# Longitudinal and transverse piezoresistance in a rotated channel

A channel carries current along a unit vector $\mathbf a=(l_1,m_1,n_1)$, and a uniaxial stress acts either along $\mathbf a$ or along a perpendicular unit vector $\mathbf b=(l_2,m_2,n_2)$. The components are direction cosines relative to the cube axes of the crystal. The goal is the relative change of resistivity per unit stress in each case:

$$\pi_L=\pi_{11}-2P\,(l_1^2m_1^2+m_1^2n_1^2+n_1^2l_1^2),$$

$$\pi_T=\pi_{12}+P\,(l_1^2l_2^2+m_1^2m_2^2+n_1^2n_2^2),\qquad P=\pi_{11}-\pi_{12}-\pi_{44}.$$

At each **Predict** prompt, write down your answer before reading on.

## Premises and conventions

1. The conductor has the cubic point group $m\bar3m$ of the diamond structure. Its surfaces and its confinement do not lower the symmetry of the resistivity response.
2. The material is nonmagnetic and there is no magnetic field, so by Onsager reciprocity the resistivity tensor $\rho_{ij}$ is symmetric.
3. The response is ohmic, and it is linear in the stress.
4. Resistivity, stress and current density are uniform along the channel, and the current density is parallel to $\mathbf a$.
5. Tensile stress is positive and compressive stress is negative.

A coefficient $\pi$ carries indices; a bare $\pi$ in an angle is the number.

Without stress, cubic symmetry makes the resistivity a scalar, $\rho_{ij}=\rho_0\delta_{ij}$. With stress, define the relative change $\Delta_{ij}$ by

$$\rho_{ij}=\rho_0(\delta_{ij}+\Delta_{ij}),\qquad \Delta_{ij}=\sum_{k,l}\Pi_{ijkl}\,\sigma_{kl}.$$

Since $\sigma_{kl}=\sigma_{lk}$, we may take $\Pi_{ijkl}=\Pi_{ijlk}$. The symmetry of $\rho_{ij}$ gives $\Pi_{ijkl}=\Pi_{jikl}$.

The six-component convention orders the index pairs as 11, 22, 33, 23, 31, 12. Both $\Delta$ and $\sigma$ enter it without factors of two. Thus $\pi_{44}$ is defined by $\Delta_{23}=\pi_{44}\sigma_{23}$ when $\sigma_{23}=\sigma_{32}$ is the applied shear.

## Step 1: let the crystal remove coefficients

**Predict.** The mirror $x_1\to-x_1$ belongs to the point group. What does it do to $\Pi_{1112}$?

Each index 1 contributes a factor $-1$. The component $\Pi_{1112}$ has three such indices, so it changes sign. But the operations of the point group leave the response tensor unchanged, so the component must also equal itself. Hence it vanishes.

The mirrors normal to the other two cube axes give the same rule for indices 2 and 3. A surviving component therefore contains each axis index an even number of times. With four places to fill, the possibilities are

$$\Pi_{iiii},\qquad \Pi_{iijj},\qquad \Pi_{ijij}=\Pi_{ijji}\qquad(i\ne j).$$

The point group also contains operations that permute the cube axes. They make all members of each family equal. In particular, exchanging axes 1 and 2 gives $\Pi_{1122}=\Pi_{2211}$. Three independent numbers remain:

$$\Pi_{iiii}=\pi_{11},\qquad \Pi_{iijj}=\pi_{12}.$$

For the third, write out the shear response:

$$\Delta_{23}=\Pi_{2323}\sigma_{23}+\Pi_{2332}\sigma_{32}=2\Pi_{2323}\sigma_{23}.$$

Comparison with the definition of $\pi_{44}$ gives $\Pi_{ijij}=\pi_{44}/2$.

## Step 2: collect the response in one tensor equation

The diagonal and off-diagonal components are now

$$\Delta_{ii}=\pi_{11}\sigma_{ii}+\pi_{12}\sum_{j\ne i}\sigma_{jj},\qquad \Delta_{ij}=\pi_{44}\sigma_{ij}\quad(i\ne j),$$

with no sum over a repeated $i$.

**Predict.** Try to write both as $\pi_{12}\,\mathrm{tr}(\sigma)\,\delta_{ij}+\pi_{44}\sigma_{ij}$. Which diagonal term is missing?

The trial expression has the correct off-diagonal components. On the diagonal it gives $(\pi_{12}+\pi_{44})\sigma_{ii}$ plus the correct contributions from the other two normal stresses. The required coefficient of $\sigma_{ii}$ is $\pi_{11}$, so the missing coefficient is

$$\pi_{11}-\pi_{12}-\pi_{44}=P.$$

Therefore

$$\Delta=\pi_{12}\,\mathrm{tr}(\sigma)\,\mathbf 1+\pi_{44}\,\sigma+P\,\mathrm{diag}(\sigma_{11},\sigma_{22},\sigma_{33}).$$

The first two terms keep their form under every rotation of the coordinates. The last term refers to the cube axes, so $P$ carries the whole anisotropy of the response. If $P=0$, rotating the channel and the stress together changes nothing.

## Step 3: identify what the resistance measures

Let the current density be $\mathbf J=J\mathbf a$. Ohm's law gives the electric field $\mathbf E=\rho\mathbf J$. The voltage per unit channel length is the field component along the current:

$$\mathbf a\cdot\mathbf E=J\,\mathbf a^{T}\rho\,\mathbf a.$$

**Predict.** Which number extracted from $\Delta$ is the relative change of resistivity seen by the channel?

Since $\mathbf a^T\mathbf a=1$,

$$\frac{\Delta\rho}{\rho_0}=\frac{\mathbf a^T\rho\,\mathbf a-\rho_0}{\rho_0}=\mathbf a^T\Delta\,\mathbf a.$$

A field component perpendicular to $\mathbf a$ may also be present. It does not enter this projection.

## Step 4: insert a uniaxial stress

Let a uniaxial stress of signed size $s$ act along a unit vector $\mathbf u$. Its tensor is

$$\sigma_{ij}=s\,u_iu_j.$$

Its trace is $s$, because $\mathbf u$ has unit length. Project the three terms of Step 2 in turn:

- The trace term gives $\pi_{12}s$.
- The second term gives $\pi_{44}s\,(\mathbf a\cdot\mathbf u)^2$.
- The cube-axis term gives $Ps\sum_i a_i^2u_i^2$.

Their sum is the master equation

$$\frac1s\frac{\Delta\rho}{\rho_0}=\pi_{12}+\pi_{44}(\mathbf a\cdot\mathbf u)^2+P\sum_i a_i^2u_i^2.$$

It holds for any angle between current and stress.

## Step 5: longitudinal stress

**Predict.** Put $\mathbf u=\mathbf a$. Which power of the direction cosines appears?

The scalar product is 1 and the sum contains fourth powers:

$$\pi_L=\pi_{12}+\pi_{44}+P(l_1^4+m_1^4+n_1^4).$$

To remove the fourth powers, square the normalization $l_1^2+m_1^2+n_1^2=1$:

$$l_1^4+m_1^4+n_1^4=1-2(l_1^2m_1^2+m_1^2n_1^2+n_1^2l_1^2).$$

The constant part becomes $\pi_{12}+\pi_{44}+P=\pi_{11}$. Hence

$$\boxed{\pi_L=\pi_{11}-2P\,(l_1^2m_1^2+m_1^2n_1^2+n_1^2l_1^2)}.$$

For a current along a cube axis all three products vanish, and $\pi_L=\pi_{11}$ as the definition requires.

## Step 6: transverse stress

**Predict.** Put $\mathbf u=\mathbf b$ with $\mathbf a\cdot\mathbf b=0$. Which term of the master equation disappears?

The separate $\pi_{44}$ term disappears, although $\pi_{44}$ remains inside $P$. The result is

$$\boxed{\pi_T=\pi_{12}+P\,(l_1^2l_2^2+m_1^2m_2^2+n_1^2n_2^2)}.$$

If $\mathbf a$ and $\mathbf b$ are two different cube axes, the bracket vanishes and $\pi_T=\pi_{12}$.

## Step 7: rotate the channel in the (001) plane

Let the current make an angle $\varphi$ with [100], and let the transverse direction lie in the same plane:

$$\mathbf a=(\cos\varphi,\sin\varphi,0),\qquad \mathbf b=(-\sin\varphi,\cos\varphi,0).$$

Both brackets reduce to powers of $\sin\varphi\cos\varphi=\tfrac12\sin2\varphi$. The longitudinal bracket is $\tfrac14\sin^22\varphi$ and the transverse one is $\tfrac12\sin^22\varphi$. Therefore

$$\pi_L=\pi_{11}-\frac P2\sin^22\varphi,\qquad \pi_T=\pi_{12}+\frac P2\sin^22\varphi.$$

**Predict.** What happens to the sum $\pi_L+\pi_T$ as the channel turns?

The angular terms cancel, so the sum stays at $\pi_{11}+\pi_{12}$. Rotation transfers response between the two coefficients.

The direction [110] has $\varphi=\pi/4$, where $\sin^22\varphi=1$. Substituting $P$ gives

$$\pi_L^{[110]}=\frac{\pi_{11}+\pi_{12}+\pi_{44}}2,\qquad \pi_T^{[1\bar10]}=\frac{\pi_{11}+\pi_{12}-\pi_{44}}2.$$

Here the superscript on $\pi_T$ names the stress direction, while the current stays along [110]. For stress along [001], the transverse bracket vanishes and the coefficient is $\pi_{12}$.

**Predict.** Does a small misalignment from [110] change $\pi_L$ in first order?

The derivative is $d\pi_L/d\varphi=-P\sin4\varphi$, which is zero at $\varphi=\pi/4$. The first-order change vanishes.

## Step 8: turn lengthwise strain into stress

Consider a silicon fin along [110], with width along $[1\bar10]$ and height along [001]. Its side, top and bottom faces are taken to be free of traction, and the stress is uniform. The stress is then uniaxial along the fin:

$$\sigma=\frac s2\begin{pmatrix}1&1&0\\1&1&0\\0&0&0\end{pmatrix}.$$

Let $\varepsilon_{ij}$ be the tensor strain, so that $\sigma_{12}=2C_{44}\varepsilon_{12}$. By symmetry $\varepsilon_{11}=\varepsilon_{22}=e$. Linear elasticity gives

$$0=\sigma_{33}=2C_{12}e+C_{11}\varepsilon_{33},\qquad \frac s2=(C_{11}+C_{12})e+C_{12}\varepsilon_{33}.$$

The first equation yields $\varepsilon_{33}=-2C_{12}e/C_{11}$. Insert it into the second and factor:

$$\frac s2=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}}\,e.$$

The shear equation gives $\varepsilon_{12}=s/(4C_{44})$.

**Predict.** How do $e$ and $\varepsilon_{12}$ combine into the strain along the fin?

Projection on [110] gives $\varepsilon_L=e+\varepsilon_{12}$. Hence $s=Y\varepsilon_L$, with

$$\frac1Y=\frac{C_{11}}{2(C_{11}-C_{12})(C_{11}+2C_{12})}+\frac1{4C_{44}}.$$

Projection on the width direction gives $\varepsilon_W=e-\varepsilon_{12}$, and the height strain is $\varepsilon_H=\varepsilon_{33}$. The shear strains between length, width and height are zero, so the cross-section remains rectangular.

For uniform conduction through the whole cross-section, the resistance is $\rho$ times length divided by width and height. Taking logarithms and keeping first order gives

$$\frac{\Delta R}{R_0}=\pi_Ls+\varepsilon_L-\varepsilon_W-\varepsilon_H.$$

The first term is piezoresistance as defined here; the other three are the change of shape.

## Numerical illustration: a p-type Si fin under lengthwise compression

The fin is compressed to a lengthwise strain of −0.05 %. The elastic constants of Si are compiled values (Oses 2018):

| Constant | Value in GPa |
|---|---|
| $C_{11}$ | 165.64 |
| $C_{12}$ | 63.94 |
| $C_{44}$ | 79.51 |

The piezoresistance coefficients are assumed parameters of a model p-type fin:

| Assumed coefficient | Value in GPa$^{-1}$ |
|---|---|
| $\pi_{11}$ | 0.07 |
| $\pi_{12}$ | −0.01 |
| $\pi_{44}$ | 1.4 |

**Stress.** The elastic constants give $Y$ = 169 GPa. The lengthwise stress is therefore $s$ = −84.5 MPa, with the negative sign of compression.

**Coefficients.** For [110], the model gives $\pi_L$ = 0.730 GPa$^{-1}$. The contribution $\pi_{44}/2$ to this value is 0.700 GPa$^{-1}$. For stress across the width, $\pi_T$ = −0.670 GPa$^{-1}$.

**Predict.** Does lengthwise compression raise or lower the resistivity?

The coefficient $\pi_L$ is positive and $s$ is negative, so the resistivity falls:

$\Delta\rho/\rho_0=\pi_Ls$ = −6.17 %.

At fixed hole density, $\rho$ is inversely proportional to the hole mobility. To first order, the mobility therefore changes by 6.17 %.

The change of shape contributes −0.0712 % to the resistance. The total is

$\Delta R/R_0$ = −6.24 %.

**Predict.** Suppose the same compressive stress acted across the width instead of along the fin. What would be the sign of the resistivity change?

Now the coefficient is $\pi_T$, which is negative in this model. The resistivity would change by 5.66 %, an increase. The lengthwise and widthwise coefficients differ by $\pi_L-\pi_T=\pi_{44}$, so the direction of the compression decides the sign of its effect in this model fin.

The two coefficients have opposite signs at every angle in the (001) plane, and they lie farthest apart at [110], where both curves are flat. Plotted are $\pi_L$ and $\pi_T$ from Step 7 against the channel angle $\varphi$, with both stress directions in the plane and the assumed coefficients held at $\pi_{11}$ = 0.07 GPa$^{-1}$, $\pi_{12}$ = −0.01 GPa$^{-1}$ and $\pi_{44}$ = 1.4 GPa$^{-1}$.

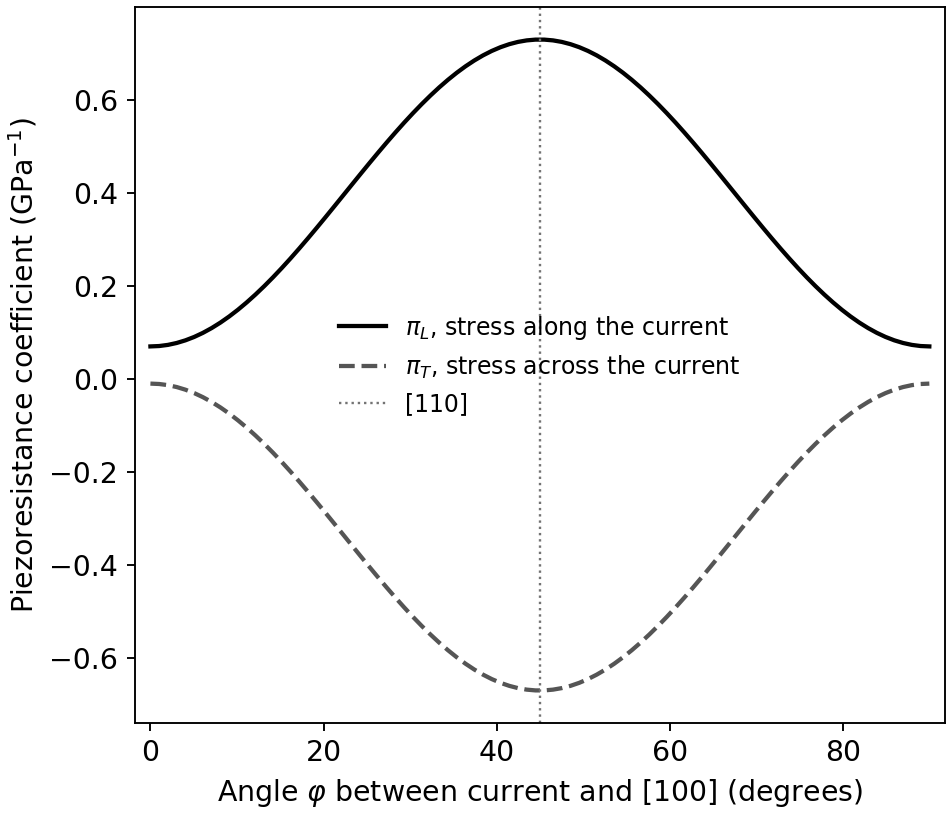

